Dear colleague,

Below the gel point, the number-average molar mass $M_n$ of your resist, the copolymer of methyl α-chloroacrylate and α-methylstyrene, depends on the absorbed dose $D$ as

$$\frac{1}{M_n}=\frac{1}{M_{n0}}+(G_s-G_x)\,D, \tag{1}$$

under premises that I shall state. I derive this twice: first by counting the bonds of a graph, then by averaging over the random branched molecule that contains a chosen piece of material. After that I set out what each route assumes and apply both to a model film under extreme ultraviolet (EUV) exposure.

## Conventions

Molar masses are in kg/mol. The number average $M_n$ is the mass of the sample divided by the amount of molecules in it, and $M_{n0}$ is its value before exposure. Every fragment that contains a backbone atom counts as a molecule, however small it is. The weight average $M_w$ is the mean molar mass when each molecule is weighted by its mass.

The dose $D$ is the energy absorbed per unit mass of polymer, in J/kg. The yield $G_s$ is the amount of backbone bonds permanently broken per unit of absorbed energy, and $G_x$ is the amount of crosslinks formed per unit of absorbed energy, both in mol/J. A yield of one event per 100 eV equals 1.04 × 10⁻⁷ mol/J. **A crosslink is one junction between two sites**, so the yield of crosslinked sites is $2G_x$.

I take both yields to be independent of dose, with no later catalytic step, and the mass of the sample to be constant. A gel is a molecule that holds a finite fraction of the mass of an infinitely large sample. The gel point is the dose beyond which a gel is present.

## First derivation: counting in a graph

The repeat units are –CH₂–CCl(COOCH₃)– and –CH₂–C(CH₃)(C₆H₅)–. Represent each backbone carbon atom by a vertex, and assign to that vertex the mass of the atom and of its side groups. A phenyl ring thus lies inside a vertex. Represent each backbone bond by an edge. A crosslink is also one edge, drawn between the two vertices that it joins, directly or through their side groups. The molecules are then the connected pieces of the graph.

Let a sample of mass $m$ have $V$ vertices, $E$ edges and $N$ molecules. To relate these numbers, start from the $V$ vertices with no edges, which form $V$ pieces, and insert the edges one at a time. Each new edge does one of two things. If its ends lie in different pieces, it merges them and lowers the number of pieces by one. If its ends lie in the same piece, it closes a loop and leaves the number of pieces unchanged. Call the number of edges of the second kind $C$. The other $E-C$ edges have each removed one piece, so

$$N=V-E+C. \tag{2}$$

This is Euler's relation for a graph. Since $N$, $V$ and $E$ do not depend on the order of insertion, neither does $C$, which is the number of independent loops.

Exposure leaves $V$ unchanged and alters the edges. An event belongs to one of four classes, each of which obeys (2):

| Event | Change of $E$ | Change of $C$ | Change of $N$ |
|---|---|---|---|
| Scission of a bond that lies on no loop | −1 | 0 | +1 |
| Scission of a bond that lies on a loop | −1 | −1 | 0 |
| Crosslink between two molecules | +1 | 0 | −1 |
| Crosslink within one molecule | +1 | +1 | 0 |

For a small case, take two chains of four vertices each, so that $V=8$, $E=6$ and $N=2$. Cut the middle bond of one chain and link one of its fragments to an inner vertex of the other chain. Again $E=6$ and $N=2$: the scission and the crosslink have cancelled in the count. Now link the second vertex of that fragment to the other inner vertex of the intact chain. This gives $E=7$ and $C=1$, and $N$ stays at 2.

The sample absorbs the energy $mD$. With $N_A$ the Avogadro constant, it undergoes $N_AG_smD$ scissions and gains $N_AG_xmD$ crosslinks. If the subscript 0 marks the unexposed state,

$$E=E_0-N_AG_s\,mD+N_AG_x\,mD.$$

Subtract relation (2) for the unexposed sample from the same relation for the exposed one. The vertices drop out:

$$N-N_0=N_A(G_s-G_x)\,mD+(C-C_0).$$

By definition $1/M_n=N/(N_Am)$. Dividing by $N_Am$, and writing $\ell=C/(N_Am)$ for the amount of loops per unit mass, I obtain

$$\frac{1}{M_n}=\frac{1}{M_{n0}}+(G_s-G_x)\,D+(\ell-\ell_0). \tag{3}$$

Now add the premise that the molecules are free of loops before and after exposure, so that $\ell=\ell_0=0$. Equation (3) becomes (1). The order of the events has not entered, so the result covers scission and crosslinking that proceed together.

## Second derivation: the molecule around a random point

This route uses neither (2) nor the change in the number of molecules per event. It finds the distribution of molar mass in a statistical model and computes $M_n$ from that distribution.

### The statistical model

Treat a chain as a continuous line, with distance along it measured in molar mass. A stretch of length $dy$ has the mass $dy/N_A$, so it undergoes on average $G_sD\,dy$ scissions and acquires $2G_xD\,dy$ crosslinked sites. I make three assumptions.

1. The unexposed chains are linear and have the most probable distribution, with number density proportional to $e^{-M/M_{n0}}$. Such chains are what results from cutting an endless line at Poisson points of density $1/M_{n0}$.
2. Scissions and crosslinked sites fall on the line as independent Poisson points of uniform density, whatever has happened before. Crosslinks, once formed, are not broken.
3. The crosslinked sites are paired at random throughout an infinitely large sample.

By the second assumption, the structure at dose $D$ is fixed by the points that have accumulated, regardless of their order. Independent Poisson processes superpose into a Poisson process whose density is the sum of theirs. The line therefore carries two kinds of mark, breaks of density $a$ and crosslinked sites of density $c$:

$$a=\frac{1}{M_{n0}}+G_sD,\qquad c=2G_xD. \tag{4}$$

### The averages as properties of one function

Choose a point of the material at random, with equal probability for equal masses. The probability that it belongs to a molecule of molar mass between $M$ and $M+dM$ is the weight fraction $w(M)\,dM$. For $p>0$ define

$$W(p)=\int_0^\infty w(M)\,e^{-pM}\,dM.$$

A point in an infinite molecule contributes zero to $W$, so the limit of $W$ as $p\to0$ is the weight fraction of finite molecules.

A unit mass of sample contains the amount $w(M)\,dM/M$ of molecules in the range $dM$. Insert $1/M=\int_0^\infty e^{-pM}\,dp$ and exchange the integrations, which is allowed because the integrand is positive. When all molecules are finite,

$$\frac{1}{M_n}=\int_0^\infty W(p)\,dp,\qquad M_w=-W'(0). \tag{5}$$

The second formula follows by differentiating the definition of $W$.

### An equation for one arm

Call everything that can be reached by leaving the chosen point in one direction an arm. Let $U(p)$ be the mean of $e^{-pM_{\rm arm}}$, where $M_{\rm arm}$ is the molar mass of the arm. The marks on the two sides of the point are independent and have the same statistics, and the two masses add. Hence

$$W=U^2.$$

Walk along an arm as far as the first mark. The probability that it lies between $y$ and $y+dy$ and is a break is $a\,e^{-(a+c)y}\,dy$. The probability that it lies there and is a crosslinked site is $c\,e^{-(a+c)y}\,dy$. In either case the stretch already covered contributes the factor $e^{-py}$.

At a break the arm ends. At a crosslinked site three new arms begin: the continuation of the same chain, and the two directions along the partner chain. By the third assumption the partner lies outside any finite part already explored, with probability one. Poisson points have no memory, so the three arms are independent copies of the original one and contribute $U^3$. Therefore

$$U=\int_0^\infty e^{-(a+c+p)y}\,\bigl(a+cU^3\bigr)\,dy=\frac{a+cU^3}{a+c+p}. \tag{6}$$

For $p>0$ the function $a+cU^3-(a+c+p)U$ is convex on $0\le U\le1$. It equals $a>0$ at $U=0$ and $-p<0$ at $U=1$. It thus has a single root in this interval, and that root is the mean we want. Rather than solve the cubic for $U$, solve it for $p$:

$$p=\frac{a}{U}+cU^2-a-c=\frac{(1-U)(a-cU-cU^2)}{U}, \tag{7}$$

$$\frac{dp}{dU}=-\frac{a-2cU^3}{U^2}. \tag{8}$$

### The gel point

If $a>2c$, the derivative (8) is negative throughout $0<U\le1$. As $p$ runs from 0 to infinity, $U$ then falls monotonically from 1 to 0. Since $W(0)=1$, all the material is in finite molecules.

If $a<2c$, the second factor in the numerator of (7) vanishes at a value $u<1$, given by

$$u+u^2=\frac{a}{c}. \tag{9}$$

Positive $p$ now corresponds to $0<U<u$. The finite molecules hold the weight fraction $u^2$, and the rest is gel. The gel point is therefore $a=2c$, which by (4) is the dose

$$D_g=\frac{1}{(4G_x-G_s)\,M_{n0}}\qquad(4G_x>G_s). \tag{10}$$

If $G_s\ge4G_x$, the inequality $a>2c$ holds at every dose and the model forms no gel.

### The two averages

Below the gel point, change the variable in the first formula of (5) from $p$ to $U$. The factor $W=U^2$ cancels the denominator of (8), and the minus sign reverses the limits:

$$\frac{1}{M_n}=\int_0^1\bigl(a-2cU^3\bigr)\,dU=a-\frac{c}{2}. \tag{11}$$

With (4) the right side is $1/M_{n0}+G_sD-G_xD$, which is (1) again.

The same function gives the weight average. At $p=0$ we have $U=1$ and $dU/dp=-1/(a-2c)$, so $M_w=-2U\,dU/dp=2/(a-2c)$, or

$$\frac{1}{M_w}=\frac{1}{2M_{n0}}+\Bigl(\frac{G_s}{2}-2G_x\Bigr)D. \tag{12}$$

Thus $M_w$ starts at $2M_{n0}$ and diverges at $D_g$. The number average stays finite there: putting $a=2c$ in (11) gives $M_n=1/(3G_xD_g)$.

## What each route assumes

Both routes assume constant yields, constant mass, a crosslink that joins two sites, and a count that includes every fragment. Their other premises differ.

| Premise | Graph counting | Random arms |
|---|---|---|
| Initial distribution | Any | Most probable |
| Initial shape | Linear or branched | Linear |
| Comonomer masses and sequence | Any | Averaged into a uniform line |
| Positions of events | Any | Independent and uniform |
| Dose | Any pattern, with $D$ its mass average | Uniform |
| Sample size | Any | Infinite |
| Absence of loops | Assumed | Follows from random pairing, below $D_g$ |
| Results | $M_n$ | $M_n$, $M_w$, gel point, gel fraction |

### The first route

Graph counting needs the total numbers of events and nothing about their positions. If scission prefers bonds next to a chloroacrylate unit, or if the events from one photon lie close together, (1) still holds, provided that no loops form. The composition of your copolymer enters through the values of $G_s$ and $G_x$.

The route also shows what replaces (1) when one of its premises is relaxed. If the yields depend on dose and the dose is uniform, the count of edges gives $\int_0^D(G_s-G_x)\,dD'$ in place of $(G_s-G_x)D$. If the net number of loops formed is a fraction $f$ of the crosslinks, (3) gives (1) with $G_x$ replaced by $(1-f)G_x$.

Suppose instead that side groups leave the sample as volatile fragments of molar mass $M_v$, with yield $G_v$. They remove no vertex and no edge, so $N$ is unchanged, but the remaining mass is $m(1-G_vM_vD)$. With $D$ referred to the initial mass,

$$\frac{1}{M_n}=\frac{1/M_{n0}+(G_s-G_x)D}{1-G_vM_vD}. \tag{13}$$

Graph counting does not locate the gel point, because (2) contains no information on how the mass is shared among the pieces.

### The second route

The stronger premises of the second route supply that information, and they explain why (1) is restricted to doses below the gel point. Above $D_g$ the variable $U$ runs from 0 to $u$, and an infinite molecule adds nothing to the amount of molecules per unit mass. That amount is therefore

$$\int_0^u\bigl(a-2cU^3\bigr)\,dU=au-\frac{cu^4}{2}.$$

By (3), with $\ell_0=0$, the same amount equals $a-c/2+\ell$. Equate the two and eliminate $a$ with (9):

$$\ell=\frac{c}{2}\bigl(1-2u+2u^3-u^4\bigr)=G_xD\,(1-u)^3(1+u). \tag{14}$$

This is zero at the gel point, where $u=1$, and positive beyond it. Within the statistical model, "no loops per unit mass" and "not beyond the gel point" are thus the same condition. Beyond that point (1) falls short of the amount of molecules per unit mass by (14).

The second route also separates the yields. Let $\sigma_n$ and $\sigma_w$ be the slopes of $1/M_n$ and $1/M_w$ against a uniform dose. Equations (1) and (12) give

$$G_s=\frac{4\sigma_n-2\sigma_w}{3},\qquad G_x=\frac{\sigma_n-2\sigma_w}{3}. \tag{15}$$

When you use (15), you adopt all the premises of the second route. To read $\sigma_n$ as $G_s-G_x$, you need those of the first.

## A model film under EUV

Take a film of thickness $L$, density $\rho$ and constant absorption coefficient $\kappa$, exposed at normal incidence to a fluence $\Phi$. Assume that nothing is reflected and that energy is deposited at the depth $z$ where it is absorbed. The Beer–Lambert law gives the local dose and its mass average:

$$D(z)=\frac{\kappa\Phi}{\rho}\,e^{-\kappa z},\qquad \bar D=\frac{\Phi\,(1-e^{-\kappa L})}{\rho L}. \tag{16}$$

By the first route, $M_n$ of the whole film is given by (1) with $D=\bar D$. For $M_w$, I apply the second route to each depth separately. The weight average of the film is the depth average of the local value $2M_{n0}/(1+be^{-\kappa z})$ from (12), where $b=(G_s-4G_x)M_{n0}\kappa\Phi/\rho$. For $b>-1$, which means that no depth has reached the gel point, the integration gives

$$\bar M_w=2M_{n0}\left[1+\frac{1}{\kappa L}\ln\frac{1+be^{-\kappa L}}{1+b}\right]. \tag{17}$$

Let the thickness be 40 nm and the wavelength 13.5 nm, so that a photon carries 91.8 eV. I assume $M_{n0}=$ 30 kg/mol, $\rho=$ 1.1 g/cm³, $\kappa=$ 0.004 nm⁻¹ and equal numbers of the two repeat units. Their masses are 120.53 and 118.18 amu, so the unexposed chains have a number average of 251 units. I also assume two pairs of yields with the same difference:

- Model A has $G_s=$ 2.0 × 10⁻⁷ mol/J and $G_x=$ 2.0 × 10⁻⁸ mol/J, or 1.8 scissions per absorbed photon.
- Model B has $G_s=$ 2.6 × 10⁻⁷ mol/J and $G_x=$ 8.0 × 10⁻⁸ mol/J, or 2.3 scissions per absorbed photon.

The results below belong to these models and are not properties of your material. The molar masses are in kg/mol.

| $\Phi$ (mJ/cm²) | $\bar D$ (kJ/kg) | $M_n$, A and B | $\bar M_w$, A | $\bar M_w$, B |
|---|---|---|---|---|
| 0 | 0 | 30.0 | 60 | 60 |
| 3 | 101 | 19.4 | 44.0 | 73.3 |
| 6 | 202 | 14.4 | 34.8 | 94.2 |
| 12 | 403 | 9.44 | 24.5 | 222 |

If model A is assumed in addition to lose one chlorine atom of mass 35.45 amu per scission, (13) lowers its $M_n$ in the last row by 0.29 percent.

Model A has $G_s>4G_x$, so both averages fall and no gel forms. Model B has $G_x<G_s<4G_x$, so $M_n$ falls while $M_w$ rises. By (10) it reaches its gel point at 556 kJ/kg. The top of the film receives this dose at a fluence of 15.3 mJ/cm², when the local $M_n$ has dropped to 7.50 kg/mol. Up to that fluence the two films have the same $M_n$ at every depth. Under the premises of the first route, which include constant mass and the absence of loops, a falling $M_n$ therefore establishes $G_s>G_x$, whereas excluding a gel at every dose requires, in the statistical model, the stronger condition $G_s\ge4G_x$.

The two weight averages part from their common value of 60 kg/mol, that of A falling and that of B rising ever more steeply as the top of the film nears its gel point at 15.3 mJ/cm², while a single falling curve of $M_n$ serves both models. The plot shows (17), and (1) with $D=\bar D$, against the fluence for the 40 nm film with $M_{n0}=$ 30 kg/mol and $\kappa=$ 0.004 nm⁻¹. Over this range a measurement of $M_w$ would tell the two films apart, and one of $M_n$ would not.

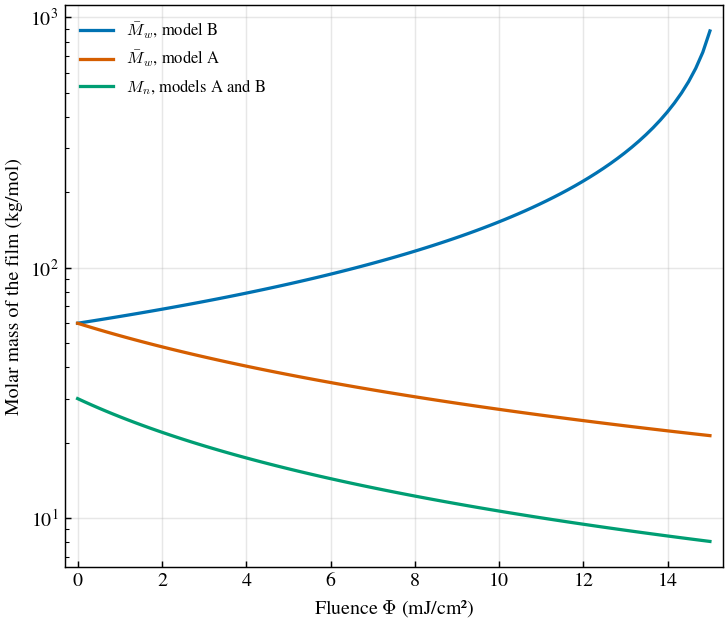

